# Parabolic supply droop across a column array

## 1. Premises and conventions

A row of $M\ge 2$ column circuits of an image sensor shares one supply rail. The columns tap the rail at nodes $k=1,\dots,M$, numbered from left to right and spaced by the pitch $p$.

- **P1, steady state.** Currents and voltages are constant in time, so no charge accumulates at a node and Kirchhoff's current law holds for the conduction currents.
- **P2, uniform ohmic rail.** The rail is a one-dimensional conductor with resistance $r$ per pitch. For resistivity $\rho$, width $w$ and thickness $t$, with the current spread evenly over the cross-section, $r=\rho p/(wt)$.
- **P3, equal constant loads.** Each column draws the same current $I>0$, whatever its local supply voltage.
- **P4, ideal feeds.** A feed is a node held at the supply voltage $V_0$, one pitch beyond the outermost column. With one-end feeding, the feed is node $0$ and the rail stops at node $M$, giving $M$ segments. With two-end feeding, the feeds are nodes $0$ and $M+1$, giving $M+1$ segments.
- **P5, ideal return.** The column currents return through a conductor at zero potential.

Let $V_k$ be the rail potential at node $k$. The **drop** is

$$u_k=V_0-V_k ,$$

positive where the rail lies below the supply voltage. Segment $k$ joins node $k-1$ to node $k$. Its current $J_k$ counts as positive when it flows toward increasing $k$.

## 2. Node equation and general solution

Ohm's law for segment $k$ (P2) gives

$$rJ_k=V_{k-1}-V_k=u_k-u_{k-1}. \tag{1}$$

At node $k$ the current $J_k$ arrives, while $J_{k+1}$ and the column current leave (P1, P3):

$$J_k-J_{k+1}=I. \tag{2}$$

Multiply (2) by $r$ and insert (1) for both segments:

$$u_{k+1}-2u_k+u_{k-1}=-rI. \tag{3}$$

The drop thus has a constant second difference, set by the product $rI$.

Solve by summing twice. By (2), each column passed lowers the rail current by $I$, so

$$J_k=J_1-(k-1)I. \tag{4}$$

Sum (1) over segments $1$ to $k$. The right side telescopes to $u_k-u_0$, and the left side follows from (4) with $\sum_{n=1}^{k}(n-1)=k(k-1)/2$:

$$u_k=u_0+rJ_1k-\frac{rI}{2}\,k(k-1). \tag{5}$$

Every solution of (1) and (2) has this form, a parabola in $k$. Two constants remain, $u_0$ and $J_1$, and the conditions at the two ends fix them.

## 3. Rail fed at one end

The feed imposes $u_0=0$. No current leaves the far end, so $J_{M+1}=0$, and (4) gives $J_1=MI$: the feed carries the current of all columns. Insert both constants in (5):

$$u_k=rI\left[Mk-\frac{k(k-1)}{2}\right]=\frac{rI}{2}\,k\,(2M+1-k). \tag{6}$$

Each segment current $J_k=(M+1-k)I$ is positive for $k\le M$. By (1) the drop then rises from node to node, and it is largest at the last column:

$$\boxed{u_{\max}^{(1)}=u_M=\frac{rI\,M(M+1)}{2}} \tag{7}$$

The vertex of the parabola (6) lies at $k=M+\tfrac12$, so the columns sample one of its two branches.

## 4. Rail fed equally at both ends

The feeds impose $u_0=u_{M+1}=0$. Put $k=M+1$ in (5):

$$0=rJ_1(M+1)-\frac{rI}{2}(M+1)M \quad\Rightarrow\quad J_1=\frac{MI}{2}.$$

By (4), $J_{M+1}=-MI/2$. The minus sign means that this current flows leftward, into the array; each feed supplies half of the total. Equation (5) becomes

$$u_k=\frac{rI}{2}\,k\,(M+1-k). \tag{8}$$

Measure position from the centre of the array by $x_k=k-(M+1)/2$. Then $k$ and $M+1-k$ equal $(M+1)/2\pm x_k$, and their product gives

$$u_k=\frac{rI}{2}\left[\frac{(M+1)^2}{4}-x_k^2\right]. \tag{9}$$

The profile is symmetric about the centre and is largest where $|x_k|$ is smallest.

- For odd $M$, the middle column has $x_k=0$.
- For even $M$, the two middle columns have $x_k=\pm\tfrac12$, and $(M+1)^2-1=M(M+2)$.

Hence

$$\boxed{u_{\max}^{(2)}=\begin{cases}rI\,M(M+2)/8, & M\text{ even},\\ rI\,(M+1)^2/8, & M\text{ odd}.\end{cases}} \tag{10}$$

**Check by symmetry.** For even $M$, (4) gives $J_{M/2+1}=0$. The middle segment carries no current and can be cut without changing any potential. Each half is then a rail of $M/2$ columns fed at one end. Equation (7) with $M/2$ in place of $M$ gives $rI\,(M/2)(M/2+1)/2=rI\,M(M+2)/8$, which is (10).

**Large arrays.** The two cases of (10) equal $rIM^2/8$ times $1+2/M$ and $(1+1/M)^2$ respectively. Both factors tend to $1$, so

$$u_{\max}^{(2)}\simeq\frac{rIM^2}{8}\qquad(M\gg1). \tag{11}$$

With the end-to-end resistance $R=(M+1)r$ and the total current $I_{\mathrm{tot}}=MI$, the same limit reads $RI_{\mathrm{tot}}/8$. At fixed $r$ and $I$, both $R$ and $I_{\mathrm{tot}}$ grow linearly with $M$, which accounts for the square in (11).

**Gain from the second feed.** Dividing (7) by (10) gives $4(M+1)/(M+2)$ for even $M$ and $4M/(M+1)$ for odd $M$. Both ratios tend to $4$: the second feed halves the current per feed and halves the distance to the worst column.

## 5. Resistive feeds and a resistive return

**Relaxing P4.** Connect nodes $0$ and $M+1$ to $V_0$ through resistances $R_{\mathrm L}$ and $R_{\mathrm R}$. The left feed carries $J_1$ and the right feed carries the remainder, so

$$u_0=R_{\mathrm L}J_1,\qquad u_{M+1}=R_{\mathrm R}(MI-J_1).$$

Equation (5) at $k=M+1$ reads $u_{M+1}=u_0+RJ_1-RMI/2$. Insert the two end values and solve for $J_1$:

$$J_1=MI\,\frac{R_{\mathrm R}+R/2}{R+R_{\mathrm L}+R_{\mathrm R}}. \tag{12}$$

Treat $k$ as continuous in (5). The derivative $rJ_1-rI(k-\tfrac12)$ vanishes at the vertex

$$k_*=\frac{J_1}{I}+\frac12=\frac{M+1}{2}+\frac{M}{2}\,\frac{R_{\mathrm R}-R_{\mathrm L}}{R+R_{\mathrm L}+R_{\mathrm R}}. \tag{13}$$

The vertex moves toward the feed of larger resistance. The curvature stays the same, since (3) contains neither feed resistance. For $R_{\mathrm L}=R_{\mathrm R}$, (12) returns $J_1=MI/2$, and the profile is (8) plus the constant $R_{\mathrm L}MI/2$. Equal feed resistances therefore leave the differences between columns unchanged.

**Relaxing P5.** Let the return be a second rail with resistance $r'$ per pitch, held at zero potential at the same ends as the ideal supply feeds. It obeys (1) and (2) with all currents reversed, so its potential rises by $(r'/r)\,u_k$. The voltage across column $k$ is then $V_0-(1+r'/r)\,u_k$. Its shortfall from $V_0$ follows from (6)–(11) with $r+r'$ in place of $r$.

## 6. Unequal and voltage-dependent loads

Keep P4 and P5 with two feeds, and relax P3. Write $\tilde u_k$ for the new drop; $u_k$ still denotes (8).

**A single load.** Let a current $I_j$ be drawn at node $j$ and none elsewhere. The paths to the feeds have resistances $jr$ and $(M+1-j)r$ and share the same voltage. The left feed therefore supplies the fraction $(M+1-j)/(M+1)$ of $I_j$, and the right feed the fraction $j/(M+1)$. On each side the drop grows linearly from the feed to node $j$.

**All loads.** The network is linear, so the single-load drops add:

$$\tilde u_k=r\sum_{j=1}^{M}G_{kj}I_j,\qquad G_{kj}=\frac{\min(k,j)\,[M+1-\max(k,j)]}{M+1}. \tag{14}$$

Setting every $I_j=I$ must reproduce (8), so $\sum_jG_{kj}=k(M+1-k)/2$. Every $G_{kj}$ is positive. If all load currents lie between $I_-$ and $I_+$, replacing each by these limits bounds the sum:

$$\frac{I_-}{I}\,u_k\le\tilde u_k\le\frac{I_+}{I}\,u_k. \tag{15}$$

A given fractional spread of the column currents thus changes the drop at any column by at most that fraction.

**Finite load conductance.** Let $I_k=I-g\tilde u_k$ with $g>0$, so that a column draws less current when its supply falls. Equation (3) becomes

$$\tilde u_{k+1}-(2+rg)\,\tilde u_k+\tilde u_{k-1}=-rI.$$

The constant $I/g$ is a particular solution. Since $\cosh\theta(x+1)+\cosh\theta(x-1)=2\cosh\theta\,\cosh\theta x$, the function $\cosh\theta x_k$ solves the homogeneous equation when $2\cosh\theta=2+rg$, that is, when $\sinh(\theta/2)=\sqrt{rg}/2$. Choose its amplitude so that the drop vanishes at the feeds, $x=\pm(M+1)/2$:

$$\tilde u_k=\frac{I}{g}\left[1-\frac{\cosh\theta x_k}{\cosh[\theta(M+1)/2]}\right]. \tag{16}$$

At every column $|x_k|<(M+1)/2$, so $\tilde u_k>0$ and $I_k<I$. The upper bound in (15) then gives $\tilde u_k\le u_k\le u_{\max}^{(2)}$. This in turn gives $I_k\ge I-g\,u_{\max}^{(2)}$, and the lower bound in (15) yields

$$0\le\frac{u_k-\tilde u_k}{u_k}\le\frac{g\,u_{\max}^{(2)}}{I}. \tag{17}$$

The parabola therefore describes such loads to within the fraction $g\,u_{\max}^{(2)}/I$.

## 7. From droop to column shading

Return to P1–P5 with two feeds and even $M\ge4$, and add a premise on the readout.

- **P6, linear supply sensitivity.** A column that receives the signal voltage $S$ delivers the output
$$y_k=S-(\kappa+\beta S)\,u_k. \tag{18}$$
The offset coefficient $\kappa$ (dimensionless) and the gain coefficient $\beta$ (an inverse voltage) are the same for all columns.

Under uniform illumination, take $S$ to be the same in every column and set $K=\kappa+\beta S$. By (9) and (18), the output error $e_k=y_k-S$ is

$$\boxed{e_k=-\frac{KrI}{2}\left[\frac{(M+1)^2}{4}-x_k^2\right]} \tag{19}$$

This is **parabolic column shading**. For $K>0$ the centre of the image reads lower than its edges. The error repeats in every row and frame with the same $S$ and $I$, so it is a fixed pattern, and averaging over those rows or frames leaves it unchanged.

**Peak-to-valley size.** The smallest drop is at the outer columns, $u_1=u_M=rIM/2$. Subtract it from (10):

$$\Delta u=u_{\max}^{(2)}-u_1=\frac{rI\,M(M-2)}{8}. \tag{20}$$

The shading spans $|K|\,\Delta u$. By (1) and (4), the largest step between neighbouring columns lies at the edges and is $rJ_2=rI(M-2)/2$. It is the fraction $4/M$ of $\Delta u$.

**Mean and spread.** Let angle brackets denote the average over the $M$ columns. The sums of the first four powers of the integers give

$$\langle x^2\rangle=\frac{M^2-1}{12},\qquad\langle x^4\rangle=\frac{(M^2-1)(3M^2-7)}{240}.$$

Averaging (9) gives

$$\langle u\rangle=\frac{rI}{2}\left[\frac{(M+1)^2}{4}-\frac{M^2-1}{12}\right]=\frac{rI\,(M+1)(M+2)}{12}. \tag{21}$$

The constant term of (9) does not contribute to the variance, so $\sigma_u^2=(rI/2)^2\left(\langle x^4\rangle-\langle x^2\rangle^2\right)$. Here

$$\langle x^4\rangle-\langle x^2\rangle^2=(M^2-1)\left[\frac{3M^2-7}{240}-\frac{M^2-1}{144}\right]=\frac{(M^2-1)(M^2-4)}{180},$$

and therefore

$$\sigma_u=rI\sqrt{\frac{(M^2-1)(M^2-4)}{720}}. \tag{22}$$

The root-mean-square column pattern about its mean is $|K|\,\sigma_u$. For $M\to\infty$, the ratio $\langle u\rangle/u_{\max}^{(2)}$ tends to $2/3$ and $\sigma_u/u_{\max}^{(2)}$ tends to $2/(3\sqrt5)$.

**Double sampling.** Let each column subtract a reference sample $S_a$, taken at current $I$, from a signal sample $S_b$, taken at current $(1+\varepsilon)I$. Both samples are taken in steady state, and $\varepsilon$ is common to all columns. The drop is proportional to the current, so (18) gives

$$y_{b,k}-y_{a,k}=S_b-S_a-\left\{\kappa\varepsilon+\beta\left[(1+\varepsilon)S_b-S_a\right]\right\}u_k. \tag{23}$$

For $\varepsilon=0$ the offset term cancels, and the difference is $(S_b-S_a)(1-\beta u_k)$: the gain shading survives. For $\varepsilon\ne0$ a parabolic offset $-\kappa\varepsilon u_k$ remains as well.

**Rail width.** Require the span $|K|\,\Delta u$ of a single sample to be at most one converter step $V_{\mathrm{LSB}}$. Inserting $r=\rho p/(wt)$ in (20) gives

$$w\ge w_{\min}=\frac{|K|\,\rho\,p\,I\,M(M-2)}{8\,t\,V_{\mathrm{LSB}}}. \tag{24}$$

**Range of validity.** The drops (6)–(10) rest on P1–P5. The shading results (19)–(24) also require P6 and two equal feeds, with even $M$ in (20) and (24).

## 8. Numerical illustration

Take 4000 columns, each drawing 3 µA from a copper rail fed at both ends. The rail is represented by a model line with these assumed parameters: resistivity 2 × 10⁻⁸ Ω m, pitch 2 µm, width 20 µm and thickness 0.5 µm. For the readout, assume an offset coefficient $\kappa$ of 0.05, no gain sensitivity ($\beta=0$, so $K=\kappa$) and a converter step of 0.25 mV. All results below are those of this model.

**Rail.** The resistance per pitch is 4 mΩ, and the end-to-end resistance is 16.0 Ω. The array draws 12 mA, of which each feed supplies 6 mA.

**Largest drop.** Equation (10) gives 24.012 mV at the two middle columns. The large-array form (11) gives 24.000 mV, lower by 0.050 %. With a single feed, (7) gives 96.02 mV, which is 3.999 times the two-end value.

With one feed the drop climbs all the way to the last column, whereas with two feeds it turns over at the centre, at about a quarter of that height. The curves show (6) and (8) against the column number for $M$ = 4000, $I$ = 3 µA and $r$ = 4 mΩ. Both parabolas have the same curvature, set by $rI$; the second feed moves the vertex from the far end of the rail to its middle.

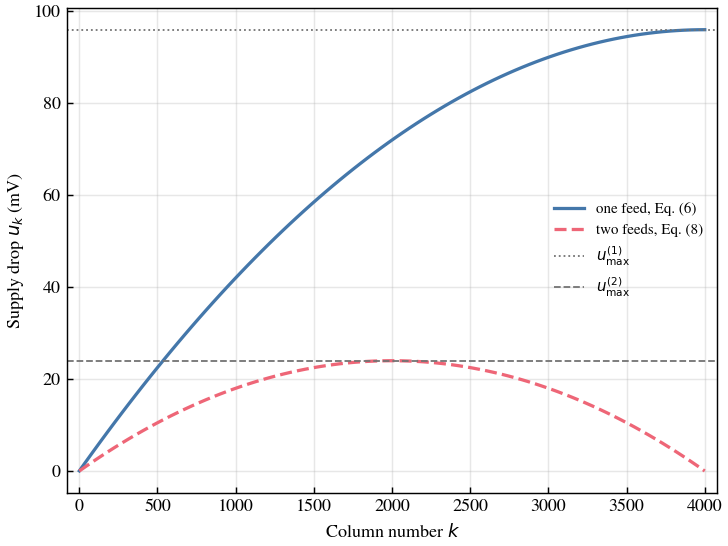

**Profile.** Equations (6), (8) and (19) give:

| Column $k$ | Drop, one feed (mV) | Drop, two feeds (mV) | $-e_k/V_{\mathrm{LSB}}$, two feeds |
|---|---|---|---|
| 1 | 0.0480 | 0.0240 | 0.00480 |
| 500 | 22.5 | 10.5 | 2.10 |
| 1000 | 42.0 | 18.0 | 3.60 |
| 2000 | 72.0 | 24.0 | 4.80 |
| 3000 | 90.0 | 18.0 | 3.60 |
| 4000 | 96.0 | 0.0240 | 0.00480 |

**Load conductance.** For an assumed $g$ of 0.1 µA/V, (17) limits the departure from the parabola to 0.080 %. Equation (16) gives a reduction of 0.067 % at the middle columns, inside this limit. The remaining figures use constant loads.

**Shading.** By (21) and (22), the mean drop is 16.0 mV and its standard deviation is 7.16 mV. The output pattern has a root-mean-square size of 0.358 mV and spans 1.20 mV, or 4.80 converter steps. The largest difference between neighbouring outputs is 1.20 µV.

**Reducing the span.** Double sampling with an assumed current change of 1 % between the samples leaves, by (23), a span of 12.0 µV, less than one converter step. Without double sampling, (24) requires the rail to be widened from 20 µm to at least 96.0 µm to keep the shading within one step.